# Critical thickness of a single uncapped layer, by forces and by energy

## The model and the claim

**Student:** A coherent mismatched layer stores elastic energy at any thickness, and a misfit dislocation relieves some of the strain. Why should there be a critical thickness at all?

**Lecturer:** Because the dislocation has a strain field of its own. We shall find that the energy it releases grows in proportion to the thickness, while the energy it costs grows logarithmically.

Take a layer of thickness $h$ on a semi-infinite (001) substrate. The interface is the plane $z=0$, and the surface $z=h$ is flat and free of traction. Both solids are linear, isotropic and elastic, with the same shear modulus $G$ and Poisson ratio $\nu$. With relaxed lattice parameters $a_l$ for the layer and $a_s$ for the substrate, the misfit is $f=(a_l-a_s)/a_l$, taken small and positive. Tension counts as positive, so the coherent layer has $\varepsilon_{xx}=\varepsilon_{yy}=-f$, while the substrate is unstrained. The free surface sets $\sigma_{zz}=0$, and Hooke's law with Young's modulus $2G(1+\nu)$ gives

$$\sigma_{xx}=\sigma_{yy}=-Mf,\qquad M=\frac{2G(1+\nu)}{1-\nu}.\tag{1}$$

A misfit dislocation lies in the interface along $+y$. Its Burgers vector is $\mathbf b=\oint d\mathbf u$, with $\mathbf u$ the displacement and the circuit right-handed about the line. Its length is $b$ and its components are

$$b_x=b\cos\lambda>0,\qquad b_y=b\cos\theta,\qquad b_z .$$

Thus $\theta$ is the angle between $\mathbf b$ and the line, and $\lambda$ is the angle between $\mathbf b$ and the interface direction normal to the line. The claim is the Matthews–Blakeslee equation for the critical thickness,

$$h_c=\frac{b\,(1-\nu\cos^2\theta)}{8\pi(1+\nu)f\cos\lambda}\left[\ln\frac{h_c}{b}+1\right].\tag{2}$$

**Student:** Two angles look like one too many. Isn't $\cos\lambda$ just $\sin\theta$?

**Lecturer:** It is if $b_z=0$. In general the edge component has length $b\sin\theta=\sqrt{b_x^2+b_z^2}$. All of it will enter the cost, whereas its in-plane part $b_x$ will set the gain.

## First route: forces on a threading arm

**Lecturer:** Suppose a dislocation comes up from the substrate, bends into the interface, runs along $+y$ for a distance long compared with $h$, and then crosses the layer to the surface. That last piece is the threading arm. It lies in the glide plane containing $\mathbf b$ and the $y$ axis, which is inclined to the interface because we take $b_z\neq0$. If the arm glides along $+y$, the interface segment lengthens.

The Peach–Koehler law gives the force on a line element $d\mathbf l$ in a stress field $\boldsymbol\sigma$ as $d\mathbf F=(\boldsymbol\sigma\cdot\mathbf b)\times d\mathbf l$. From (1),

$$\boldsymbol\sigma\cdot\mathbf b=-Mf\,(b_x,\;b_y,\;0),$$

and the component of the force along $y$ is

$$dF_y=(\boldsymbol\sigma\cdot\mathbf b)_z\,dx-(\boldsymbol\sigma\cdot\mathbf b)_x\,dz=Mfb_x\,dz .$$

**Student:** You can't integrate that without the shape of the arm. It is inclined, and it may be curved.

**Lecturer:** The element $dF_y$ is a constant times $dz$, so its integral depends on the end points alone. For any shape that runs from $z=0$ to $z=h$,

$$F=Mfbh\cos\lambda .\tag{3}$$

The force is positive, so our choice $b_x>0$ is the sign for which the compression drives the arm forward.

**Student:** And what holds it back? The arm has its own energy, and so does the bend.

**Lecturer:** Let the arm advance by $dy$ with its shape unchanged. The fields of the arm and the bend are carried along and keep their energy. What is new is a length $dy$ of straight interface dislocation. If its energy per unit length is $E$, the advance costs $E\,dy$, so the segment pulls back with a line tension $E$.

To find $E$, use the Volterra fields of a straight dislocation in an infinite medium, in polar coordinates $r,\varphi$ about the line. The screw component gives a shear stress $Gb\cos\theta/(2\pi r)$ and hence the energy density

$$e_s=\frac{Gb^2\cos^2\theta}{8\pi^2r^2}.$$

With $\varphi$ measured from the edge component of $\mathbf b$, that component gives

$$\sigma_{rr}=\sigma_{\varphi\varphi}=-\frac{D\sin\varphi}{r},\qquad \sigma_{r\varphi}=\frac{D\cos\varphi}{r},\qquad D=\frac{Gb\sin\theta}{2\pi(1-\nu)},$$

whose energy density in plane strain is

$$e_e=\frac{\sigma_{rr}^2+\sigma_{\varphi\varphi}^2+2\sigma_{r\varphi}^2-\nu(\sigma_{rr}+\sigma_{\varphi\varphi})^2}{4G}=\frac{D^2(1-2\nu\sin^2\varphi)}{2Gr^2}.$$

The two fields share no stress component, so their energies add. A ring of radius $r$ and width $dr$ holds, per unit length of line, the energy $A\,dr/r$, where

$$A=\frac{Gb^2}{4\pi}\left(\cos^2\theta+\frac{\sin^2\theta}{1-\nu}\right)=\frac{Gb^2(1-\nu\cos^2\theta)}{4\pi(1-\nu)}.\tag{4}$$

**Student:** The integral of $dr/r$ diverges at both ends.

**Lecturer:** So this route needs two further premises. The field is cut off at $r=h$, the distance to the free surface. The region $r<b$ is treated as a core and assigned the energy $A$ per unit length. Then

$$E=\int_b^h\frac{A\,dr}{r}+A=A\left[\ln\frac hb+1\right].\tag{5}$$

The arm is in balance when $F=E$:

$$\frac{2G(1+\nu)}{1-\nu}\,fbh_c\cos\lambda=\frac{Gb^2(1-\nu\cos^2\theta)}{4\pi(1-\nu)}\left[\ln\frac{h_c}{b}+1\right].$$

The factor $G/(1-\nu)$ cancels, and division by $2(1+\nu)fb\cos\lambda$ gives (2).

## Second route: energy of a periodic array

**Student:** I object to that cutoff. You used the field of an infinite medium, which leaves tractions on the surface, and then put $h$ into the logarithm by hand.

**Lecturer:** Then we drop the arm, the Peach–Koehler law and the Volterra fields, and solve the problem with the free surface in it. Place parallel dislocations in the interface, $\rho$ per unit length along $x$, and calculate the energy $U(\rho)$ per unit area. Define $h_c$ as the thickness at which $dU/d\rho$ at $\rho=0$ turns negative. Beyond it, a sufficiently dilute array has less energy than the coherent layer.

Describe the array by the jump $\Delta\mathbf u$ in displacement across the interface, upper side minus lower side, measured from the coherent state. It is a staircase that rises by $\mathbf b$ at each dislocation. Give each step a half-width $w$ by writing it as $(\mathbf b/\pi)\arctan(x/w)$ about its centre. The slope of such a step is a Lorentzian, so the smoothing multiplies a Fourier component of wavenumber $k$ by $e^{-kw}$. Up to a constant, the staircase is a ramp plus a smoothed sawtooth:

$$\Delta\mathbf u=\mathbf b\left[\rho x+\sum_{n=1}^\infty\frac{e^{-k_nw}}{\pi n}\sin k_nx\right],\qquad k_n=2\pi n\rho .\tag{6}$$

Products of different harmonics, and products of a harmonic with a uniform field, average to zero over $x$. We can therefore add the energies term by term.

### The ramp

**Student:** The ramp has three components. Which of them relieves the misfit?

**Lecturer:** A uniform strain in the semi-infinite substrate would cost infinite energy per area, so the layer takes up the whole ramp. The $x$ component changes $\varepsilon_{xx}$ to $-f+\rho b_x$ and leaves $\varepsilon_{yy}=-f$. The $y$ component adds an engineering shear strain $\gamma=\rho b_y$. The $z$ component tilts the layer rigidly and stores nothing. With $\sigma_{zz}=0$, the energy per area is

$$U_0=h\left[\frac{G}{1-\nu}\left(\varepsilon_{xx}^2+\varepsilon_{yy}^2+2\nu\varepsilon_{xx}\varepsilon_{yy}\right)+\frac{G\gamma^2}{2}\right],$$

which expands to

$$U_0=Mf^2h-Mfb_xh\,\rho+Gh\left(\frac{b_x^2}{1-\nu}+\frac{b_y^2}{2}\right)\rho^2 .\tag{7}$$

The one negative term is proportional to $b_x$.

### The harmonics

**Lecturer:** For each harmonic we need the traction on the interface that resists a given jump. Begin with $\Delta u_y=\delta_y\sin kx$, for which $u_y$ obeys Laplace's equation. In an infinite medium,

$$u_y=\pm\tfrac12\delta_y e^{-k|z|}\sin kx,\qquad \sigma_{yz}=-\tfrac12Gk\,\delta_y e^{-k|z|}\sin kx,$$

with the upper sign for $z>0$. To free the surface, add a field without a jump that has the opposite traction at $z=h$ and decays downward. The traction decays by $e^{-q}$ on the way up, where $q=kh$, and the correction decays by $e^{-q}$ on the way down. At the interface, therefore, $\sigma_{yz}=-K_y\,\Delta u_y$ with the stiffness

$$K_y=\tfrac12Gk\left(1-e^{-2q}\right).\tag{8}$$

**Student:** That works for a scalar. For the edge part, shear and normal tractions are coupled, and the surface has to be free of both.

**Lecturer:** We use the same construction with a matrix. Take an Airy function $\chi=\phi(z)\cos kx$, with $\sigma_{xx}=\partial_z^2\chi$, $\sigma_{zz}=\partial_x^2\chi$ and $\sigma_{xz}=-\partial_x\partial_z\chi$. Then $\sigma_{xz}=T\sin kx$ and $\sigma_{zz}=N\cos kx$, where $T=k\phi'$ and $N=-k^2\phi$. The biharmonic solution that decays on both sides and has continuous tractions $T_0,N_0$ at $z=0$ is

$$\phi=-\frac{1}{k^2}\left[N_0+(N_0\mp T_0)\,k|z|\right]e^{-k|z|},\tag{9}$$

again with the upper sign for $z>0$. Its higher derivatives jump by $\Delta\phi''=-4T_0$ and $\Delta\phi'''=-4kN_0$.

To connect these with displacements, use the plane-strain law $2G\varepsilon_{xx}=(1-\nu)\sigma_{xx}-\nu\sigma_{zz}$ and the identity $\partial_x^2u_z=2\partial_x\varepsilon_{xz}-\partial_z\varepsilon_{xx}$. The quantities $\sigma_{xz}$, $\sigma_{zz}$ and $\partial_z\sigma_{zz}$ are continuous. For jumps $\Delta u_x=\delta_x\sin kx$ and $\Delta u_z=\delta_z\cos kx$ this leaves

$$k\delta_x=\frac{1-\nu}{2G}\Delta\phi'',\qquad k^2\delta_z=\frac{1-\nu}{2G}\Delta\phi''',$$

so in the infinite medium

$$\begin{pmatrix}T_0\\N_0\end{pmatrix}=-\frac{Gk}{2(1-\nu)}\begin{pmatrix}\delta_x\\\delta_z\end{pmatrix}.$$

Evaluating the upper branch of (9) at $z=h$ shows that the tractions there are those at the interface multiplied by

$$P=e^{-q}\begin{pmatrix}1-q&q\\-q&1+q\end{pmatrix}.$$

The correction that cancels them decays downward, so it has the form of the lower branch, which carries tractions through a distance $h$ by the transpose $P^{\mathsf T}$. The free surface thus multiplies the interface tractions by

$$1-P^{\mathsf T}P=1-e^{-2q}\begin{pmatrix}1-2q+2q^2&-2q^2\\-2q^2&1+2q+2q^2\end{pmatrix},$$

where the leading 1 is the unit matrix. The diagonal elements give

$$K_{x,z}=\frac{Gk}{2(1-\nu)}\left[1-\left(1\mp2q+2q^2\right)e^{-2q}\right],\tag{10}$$

with the upper sign for $x$.

**Student:** You have dropped the off-diagonal elements, although $b_x$ and $b_z$ are both present.

**Lecturer:** They couple a sine in one component to a cosine in the other. In (6) all components vary as $\sin k_nx$, so the cross tractions vary as $\cos k_nx$ and do no work on average.

### The dilute limit

**Lecturer:** Building up a jump $\delta_i\sin kx$ stores $K_i\delta_i^2/4$ per area: one factor $1/2$ comes from linear loading and the other from the mean of $\sin^2kx$. Let each core also carry a non-elastic energy $E_c$ per unit length, independent of $h$ and $\rho$. Since $1/(\pi n)=2\rho/k_n$,

$$U=U_0+\rho E_c+\rho^2\sum_{n=1}^\infty\sum_{i=x,y,z}\frac{b_i^2K_i(k_n)}{k_n^2}\,e^{-2k_nw}.$$

The wavenumbers are spaced by $2\pi\rho$, so as $\rho\to0$ the sum becomes an integral:

$$\left.\frac{dU}{d\rho}\right|_{0}=-Mfb_xh+E_2,\qquad E_2=E_c+\frac1{2\pi}\sum_ib_i^2\int_0^\infty\frac{K_i}{k^2}\,e^{-2kw}\,dk .\tag{11}$$

Each $K_i/k^2$ stays finite as $k\to0$, so no outer cutoff is needed. With $t=h/(h+w)$, the integrals required are Frullani's integral and two elementary ones:

$$\int_0^\infty\frac{1-e^{-2kh}}{k}\,e^{-2kw}\,dk=\ln\left(1+\frac hw\right),$$

$$\int_0^\infty2h\,e^{-2k(h+w)}\,dk=t,\qquad\int_0^\infty2kh^2e^{-2k(h+w)}\,dk=\frac{t^2}{2}.$$

The logarithm comes with the factor $b_x^2+b_z^2+(1-\nu)b_y^2=b^2(1-\nu\cos^2\theta)$, which reproduces the coefficient $A$ of (4):

$$E_2=E_c+A\ln\left(1+\frac hw\right)+\frac{G}{4\pi(1-\nu)}\left[b_x^2\left(t-\frac{t^2}{2}\right)-b_z^2\left(t+\frac{t^2}{2}\right)\right].\tag{12}$$

For $h\gg w$ we have $t\to1$, and

$$E_2\to A\left[\ln\frac hb+C\right],\qquad C=\ln\frac bw+\frac{b_x^2-3b_z^2}{2b^2(1-\nu\cos^2\theta)}+\frac{E_c}{A}.\tag{13}$$

The slope in (11) then vanishes at

$$h_c=\frac{b\,(1-\nu\cos^2\theta)}{8\pi(1+\nu)f\cos\lambda}\left[\ln\frac{h_c}{b}+C\right],\tag{14}$$

which is (2) for $C=1$.

**Student:** So you still choose the 1.

**Lecturer:** Yes. The constant $C$ contains $w$ and $E_c$, which are inputs to the elastic problem, and $C=1$ is a premise about the core. What we have derived is the prefactor, the appearance of $h$ in the logarithm, and the fact that the remainder tends to a constant.

## Solving the equation

**Student:** Equation (2) has $h_c$ on both sides. How do I know that it has a solution, or just one?

**Lecturer:** Put $H=h/b$ and

$$\Lambda=\frac{1-\nu\cos^2\theta}{8\pi(1+\nu)f\cos\lambda}.$$

The net force $F-E$ is a positive constant times $g(H)=H-\Lambda(\ln H+1)$. This function is convex, with its minimum $-\Lambda\ln\Lambda$ at $H=\Lambda$. For $\Lambda<1$ it has no zero, and (2) defines no critical thickness. For $\Lambda>1$ it has two. Since $g(1)=1-\Lambda$ is then negative, one zero lies at $h<b$, inside the core, and is discarded. The other is $h_c$. For $b<h<h_c$ the interface segment pulls the arm back, and for $h>h_c$ the arm advances.

**Student:** What does that give for an antimonide alloy on GaAs?

**Lecturer:** Take a model of GaAs$_{1-s}$Sb$_s$ on GaAs(001) with $s$ = 0.1. Assume a misfit proportional to $s$ that reaches 8% at $s=1$, so that $f$ = 0.80%. Assume also $b$ = 0.4 nm, $\nu$ = 0.3 and $G$ = 30 GPa. The results belong to this model.

For the slip system, assume $\mathbf b$ along $[011]$ and the line along $[\bar110]$, both in the plane $(11\bar1)$. The $x$ axis is then $[110]$, so $\cos\theta=\cos\lambda=1/2$ and $b_z^2=b^2/2$. This gives $\Lambda$ = 7.08 and $h_c/b$ = 31.5, or **$h_c$ = 12.6 nm**. Equations (3) and (5) give the two forces, written as energies per length:

| $h$ (nm) | $F$ (eV/nm) | $E$ (eV/nm) | Arm |
|---|---|---|---|
| 5 | 5.56 | 11.1 | retreats |
| 12.6 | 14.0 | 14.0 | is in balance |
| 25 | 27.8 | 16.2 | advances |

**Student:** How much of that number comes from the limit $h\gg w$, and how much from the core?

**Lecturer:** Set $E_c=0$ and choose $w$ to make $C=1$, which by (13) requires $w/b$ = 0.187. Using the full expression (12) in (11) then gives 12.6 nm, a change of 0.36%. By contrast, (14) gives 8.73 nm for $C=0$ and 16.1 nm for $C=2$. In this model, changing the core constant by one shifts $h_c$ more than taking the limit does.

The plot compares the driving force $F$, linear in $h$, with the logarithmic cost of the dislocation from each route, for the same slip system and $f$ = 0.80%. The line tension $E$ and the full $E_2$, with $E_c=0$ and $w/b$ = 0.187, separate only when $h$ is a few times $b$ or less, and both cross $F$ at about 12.6 nm. Taking $C=0$ or $C=2$ instead lowers or raises the cost by $A$ = 3.15 eV/nm, which moves the crossing to 8.73 nm or 16.1 nm.

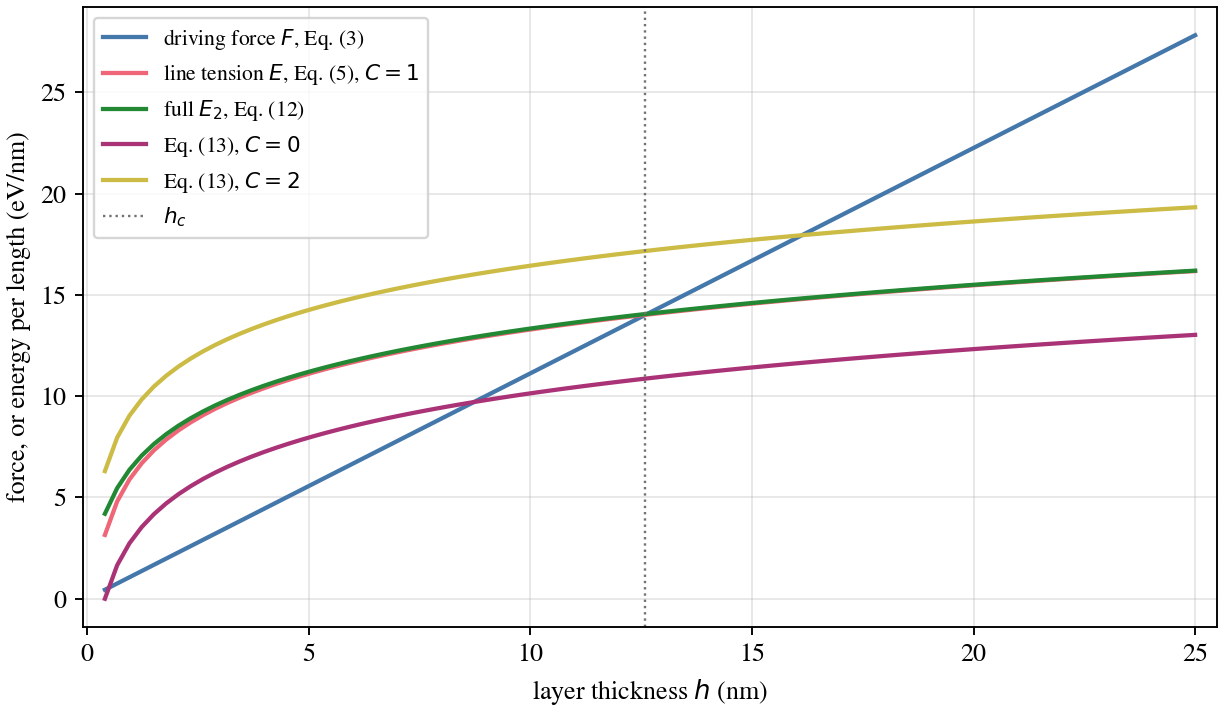

## What each route assumes

**Student:** If the routes agree, can I treat their premises as interchangeable?

**Lecturer:** No, they share some and differ in others. Both assume linear isotropic elasticity with equal constants in layer and substrate, a uniform small misfit, a semi-infinite substrate, and a flat, uncapped surface whose steps carry no energy. Both use a straight, undissociated interface dislocation, and both fix the core constant by a premise.

The force route assumes that a threading dislocation already exists, that its arm glides without friction and keeps its shape, and that the trailing segment is long and isolated. It replaces the free surface by a cutoff at $r=h$, requires $h>b$, and assigns the energy $A$ to the core. In return it supplies a mechanism, glide of the arm, and the force $F-E$ that drives it.

The energy route assumes an array of infinitely long, parallel, equally spaced dislocations in the dilute limit. Their cores have a fixed width $w\ll h$ and a fixed energy $E_c$. It satisfies the surface boundary condition and needs no threading arm, so it also covers $b_z=0$. It compares the energies of two states and contains no path from one to the other.

**Student:** Then why does a condition on a force coincide with a condition on an energy?

**Lecturer:** Because an advance $dy$ of the arm creates a length $dy$ of the same isolated dislocation that makes up the dilute array. The work $(F-E)\,dy$ is the energy released in creating it, so $F-E=-dU/d\rho$ at $\rho=0$ when the core constants match. Neither calculation contains a mobility or a nucleation barrier, so neither gives a rate of relaxation. Within the shared premises, $h_c$ is the thickness above which lengthening an isolated misfit dislocation lowers the energy.